# Net flux of radicals to a wall that takes a fraction of them

A wall removes each arriving radical with probability $g$ and sends the others back as radicals. If the gas at the wall has density $n$ and mean speed $\bar v$, the net flux into the wall is

$$J=\frac{n\bar v}{4}\,\frac{g}{1-g/2}.$$

The six problems below derive this formula, connect it to diffusion through a gas gap, and apply it to nitrogen atoms above an aluminium film.

**Conventions.** The $x$ axis is normal to the wall and points from the gas into the wall, whose surface is at $x=0$. The normal velocity component is $u$, so atoms with $u>0$ approach the wall and atoms with $u<0$ leave it. The function $f(u)$ is the density of radicals per unit of normal velocity. Fluxes count atoms per area and time, and $J$ is positive into the wall. Gas and wall share the temperature $T$, the radical has mass $m$, and $g$ depends on neither speed nor angle of arrival. The normalised Maxwell distribution of $u$ and the mean speed are

$$M(u)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.$$

## Problem 1: The one-way flux in equilibrium

A gas of density $n$ has the distribution $f=nM$. How many atoms strike a unit area of wall per unit time, and what is the net flux?

### Solution

Atoms with normal velocity $u>0$ contribute $u f(u)\,du$ to the arriving flux. Therefore

$$\Gamma_0=n\int_0^\infty u\,M(u)\,du
=n\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
=n\sqrt{\frac{k_BT}{2\pi m}}.$$

Since $\bar v/4=\sqrt{8k_BT/16\pi m}=\sqrt{k_BT/2\pi m}$, this is

$$\Gamma_0=\frac{n\bar v}{4}.$$

The function $M$ is even, so an equal flux leaves the wall and the net flux is zero. The value $n\bar v/4$ thus belongs to a gas in which both halves of the velocity distribution are equally filled. A wall that removes radicals breaks this premise, because fewer atoms leave than arrive. Multiplying $n\bar v/4$ by $g$ would combine a loss with a distribution that has no loss.

## Problem 2: The depleted returning half

Let the approaching atoms have a Maxwellian half-distribution, $f(u)=A\,M(u)$ for $u>0$. The surviving atoms return either by mirror reflection or by diffuse re-emission at temperature $T$.

(a) Find $f(u)$ for $u<0$.
(b) Express the density $n$ at the wall through $A$.
(c) Find the net flux in terms of $n$.

### Solution

**(a)** In mirror reflection an atom that arrives with $u$ leaves with $-u$, and it survives with probability $1-g$. Hence $f(-u)=(1-g)A\,M(u)$. In diffuse re-emission the leaving flux is distributed over speed in proportion to $|u|M(u)$, and its total is $1-g$ times the arriving flux. This gives the same half-distribution. In both cases

$$f(u)=\begin{cases}A\,M(u), & u>0,\\ (1-g)\,A\,M(u), & u<0.\end{cases}$$

**(b)** Each half of $M$ integrates to $1/2$, so

$$n=\frac A2+\frac{(1-g)A}{2}=A\left(1-\frac g2\right).$$

The parameter $A$ is the density the gas would have if the returning half were as full as the approaching half. The actual density is lower by the factor $1-g/2$.

**(c)** By Problem 1 the arriving flux is $\Gamma_{\rm in}=A\bar v/4$. In terms of the actual density,

$$\Gamma_{\rm in}=\frac{n\bar v}{4}\,\frac{1}{1-g/2}.$$

The wall keeps the fraction $g$ of this flux:

$$\boxed{J=g\,\Gamma_{\rm in}=\frac{n\bar v}{4}\,\frac{g}{1-g/2}}$$

The case $g=1$ shows the mechanism plainly. No atom returns, so the density consists of the approaching half alone, $n=A/2$. The flux $A\bar v/4$ is then $n\bar v/2$, twice the equilibrium one-way flux at the same density.

## Problem 3: The same result for a diffusing gas

In a gas with collisions, radicals reach the wall by diffusion, and their distribution is not made of two Maxwellian halves.

(a) Split $f$ into a part even in $u$ and a part odd in $u$. Show that the result of Problem 2 needs just one property of $f$: its even part is $nM$.
(b) Show that a diffusing gas with a linear density profile has this property.

### Solution

**(a)** Write $f=f_e+f_o$ with $f_e(-u)=f_e(u)$ and $f_o(-u)=-f_o(u)$. The product $u f_e$ is odd and drops out of the net flux, while $u f_o$ is even:

$$J=\int_{-\infty}^{\infty}u f\,du=2\int_0^\infty u f_o\,du.$$

The odd part therefore adds $J/2$ to the arriving flux and takes $J/2$ from the leaving flux. If $f_e=nM$, the even part contributes $n\bar v/4$ to each, and

$$\Gamma_{\rm in}=\frac{n\bar v}{4}+\frac J2,\qquad
\Gamma_{\rm out}=\frac{n\bar v}{4}-\frac J2 .$$

The wall imposes $J=g\,\Gamma_{\rm in}$. Inserting the first expression gives

$$J\left(1-\frac g2\right)=g\,\frac{n\bar v}{4},$$

which is the boxed result. The distribution of Problem 2 is a special case, since the average of its two halves is $A(1-g/2)M=nM$.

**(b)** Let collisions with the background gas restore the Maxwell distribution within a relaxation time $\tau$. The steady state then obeys

$$u\,\frac{\partial f}{\partial x}=\frac{n(x)M(u)-f}{\tau}.$$

For a linear profile with constant slope $n'$, the function

$$f=\left[n(x)-\tau u\,n'\right]M(u)$$

is a solution: the left side is $u\,n'M$, and so is the right side. Its even part is $nM$, as required. Its net flux follows from $\int u^2M\,du=k_BT/m$:

$$J=-D\,n',\qquad D=\frac{\tau k_BT}{m}.$$

This is Fick's law. With $J$ in place of the slope, the distribution reads $f=M\,[\,n+mJu/k_BT\,]$. For $J>0$ the bracket is negative at $u<-nk_BT/mJ$, so the model takes from this form its density and its one-way fluxes, and it imposes the wall condition on the total fluxes. In this use, $n$ is the value of the linear profile at $x=0$.

## Problem 4: A gas gap in front of the wall

A source region keeps the radical density at $n_0$ in the plane $x=-L$. Between this plane and the wall, radicals are neither made nor lost, and they diffuse with coefficient $D$ as in Problem 3.

(a) Find the steady flux $J$ in terms of $n_0$.
(b) By what fraction does the flux fall short if the wall condition is taken as $J=g\,n\bar v/4$?

### Solution

**(a)** Let $n_w$ be the density at the wall. Write the boxed result as

$$J=\kappa\,n_w,\qquad \frac1\kappa=\frac{4}{\bar v}\left(\frac1g-\frac12\right).$$

The quantity $\kappa$ is a velocity and measures how readily the wall takes radicals. The gap carries $J=D(n_0-n_w)/L$. Solving both relations for the densities gives $n_w=J/\kappa$ and $n_0-n_w=JL/D$. Their sum is $n_0$, so

$$J=\frac{n_0}{\dfrac LD+\dfrac{4}{\bar v}\left(\dfrac1g-\dfrac12\right)}.$$

The denominator is a series connection of two resistances, one for the gap and one for the wall. The depleted returning half lowers the wall resistance by $2/\bar v$, whatever the value of $g$.

The same condition can be stated as a length. The profile at the wall has slope $-\kappa n_w/D$, so its straight continuation reaches zero at the distance

$$\lambda=\frac D\kappa=\frac{4D}{\bar v}\left(\frac1g-\frac12\right)$$

behind the surface, and $J=Dn_0/(L+\lambda)$.

**(b)** Without the correction, the wall resistance is $4/(g\bar v)$ and the flux is $J'=n_0/[L/D+4/(g\bar v)]$. The shortfall is

$$1-\frac{J'}{J}=\frac{2/\bar v}{L/D+4/(g\bar v)}=\frac{g/2}{1+g\bar vL/4D}.$$

For $L=0$ the wall density itself is prescribed, and the shortfall is $g/2$. A gap reduces it. The uncorrected condition removes too few radicals, so the density at the wall comes out too high, and this partly makes up for the missing factor. The place where the density is known therefore decides how much the correction changes the flux.

## Problem 5: Reading the loss probability backwards

An engineer knows $J$ and the density $n$ at the wall, and calculates an apparent loss probability $g_a=4J/(n\bar v)$.

(a) Recover the true $g$ from $g_a$.
(b) For which $g$ does $g_a$ exceed 1?
(c) Tabulate $g_a$, together with the share of the density at the wall that belongs to approaching atoms in the distribution of Problem 2.

### Solution

**(a)** The boxed result gives $g_a=g/(1-g/2)$. Multiplying out, $g_a=g\,(1+g_a/2)$, so

$$g=\frac{g_a}{1+g_a/2}.$$

**(b)** The condition $g/(1-g/2)>1$ means $g>1-g/2$, or $g>2/3$. An apparent value between 1 and 2 is thus consistent with a true probability below 1. It signals that $4J/(n\bar v)$ is not a probability: its denominator $n\bar v/4$ is not the arriving flux.

**(c)** Approaching atoms have density $A/2$, and the total is $A(1-g/2)$. Their share is $1/(2-g)$.

| True $g$ | Apparent $g_a$ | Share of approaching atoms |
|---|---|---|
| 0.05 | 0.051 | 0.513 |
| 0.20 | 0.222 | 0.556 |
| 0.50 | 0.667 | 0.667 |
| 0.80 | 1.333 | 0.833 |

As $g$ grows, the share of approaching atoms rises from one half towards one. The same density then stands for a larger arriving flux.

## Problem 6: Nitrogen atoms on an aluminium film

Nitrogen atoms of mass 14.007 amu diffuse through a background gas to an aluminium film. Gas and film are at 400 K, and the N density at the film is 10¹² cm$^{-3}$. The film enters the model through its loss probability alone, for which $g=$ 0.4 is assumed. A lost atom either stays in the film or leaves it bound in a molecule.

(a) Find the arriving flux and the net flux.
(b) Bound the nitrogen uptake during an exposure of 0.1 s at constant density and constant $g$, with N atoms as the film's sole source of nitrogen.
(c) The source plane lies 20 mm above the film, and the diffusion coefficient is assumed to be 0.5 m$^2$/s. Which N density must the source plane hold?
(d) Compare the error of the uncorrected wall condition when the density is known at the film and when it is known at the source plane.

### Solution

**(a)** The mean speed is $\bar v=$ 778 m/s, and the equilibrium one-way flux at the given density is

$n\bar v/4=$ 1.94 × 10¹⁶ cm$^{-2}$ s$^{-1}$.

Because the returning half is depleted, the arriving flux is larger by the factor $1/(1-g/2)=$ 1.25:

$\Gamma_{\rm in}=$ 2.43 × 10¹⁶ cm$^{-2}$ s$^{-1}$.

The film takes the fraction $g$ of it:

$J=$ 9.72 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

The product $g\,n\bar v/4$ would give 7.78 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

**(b)** The net flux counts every atom that does not return as an atom, including those that leave in molecules. The uptake per area is therefore at most $Jt=$ 9.72 × 10¹⁴ cm$^{-2}$. The uncorrected flux would put this bound at 7.78 × 10¹⁴ cm$^{-2}$, which is too low to serve as a bound in this model.

**(c)** The wall velocity is $\kappa=J/n_w=$ 97.2 m/s. From Problem 4,

$$n_0=n_w\left(1+\frac{\kappa L}{D}\right),$$

which gives $n_0=$ 4.89 × 10¹² cm$^{-3}$. The gap resistance is $L/D=$ 0.0400 s/m and the wall resistance is $1/\kappa=$ 0.0103 s/m, so in this model the gap takes the larger part of the density drop. The profile extrapolates to zero at $\lambda=$ 5.14 mm behind the film surface.

**(d)** With the density known at the film, the uncorrected condition gives a flux that is too low by $g/2$, or 20 %. With the density known at the source plane, Problem 4 gives a shortfall of

$$\frac{g/2}{1+g\bar vL/4D},$$

or 4.87 %. The wall law is the same in both cases. In the second case the flux is set mainly by the gap, and an error in the smaller resistance changes the sum less.

The gap length $L$ is varied in the plot of the shortfall at a known source density, for three values of $g$, with nitrogen atoms at 400 K and $D=$ 0.5 m$^2$/s held fixed. Each curve starts at $g/2$ for $L=0$, where the source plane meets the film, and falls as the gap widens. The curves also draw together, so across a long gap the shortfall depends far less on $g$ than it does at the film.

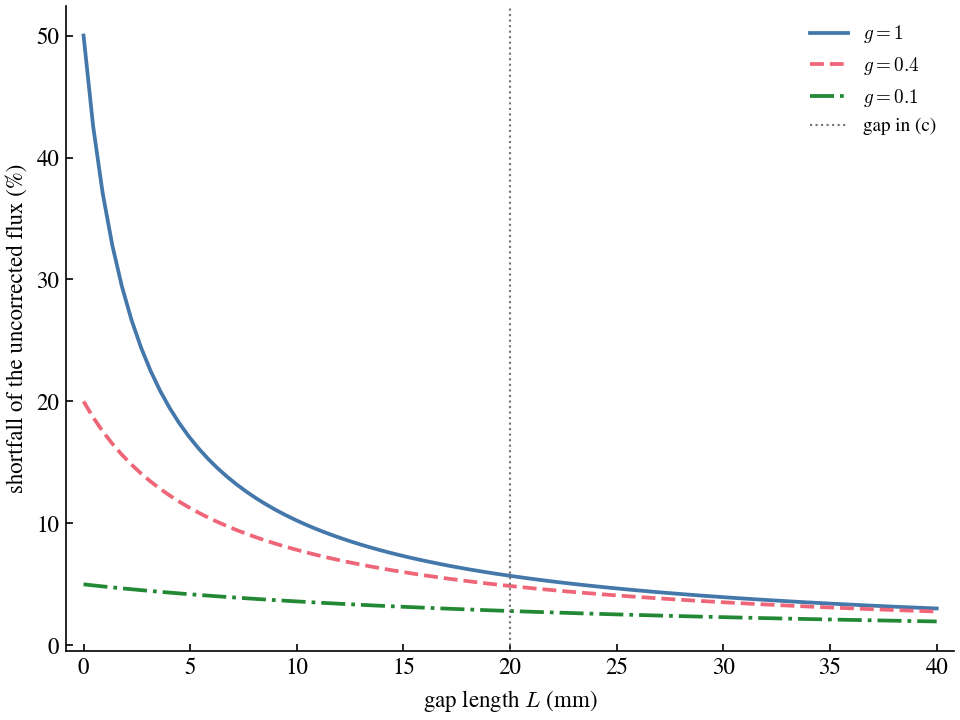

The steps for a film of this kind are therefore: take the density at the surface, form $n\bar v/4$, divide by $1-g/2$ to obtain the arriving flux, and multiply by $g$ to obtain the net flux. If the density is known at a distance, the resistance $L/D$ is added to that of the wall.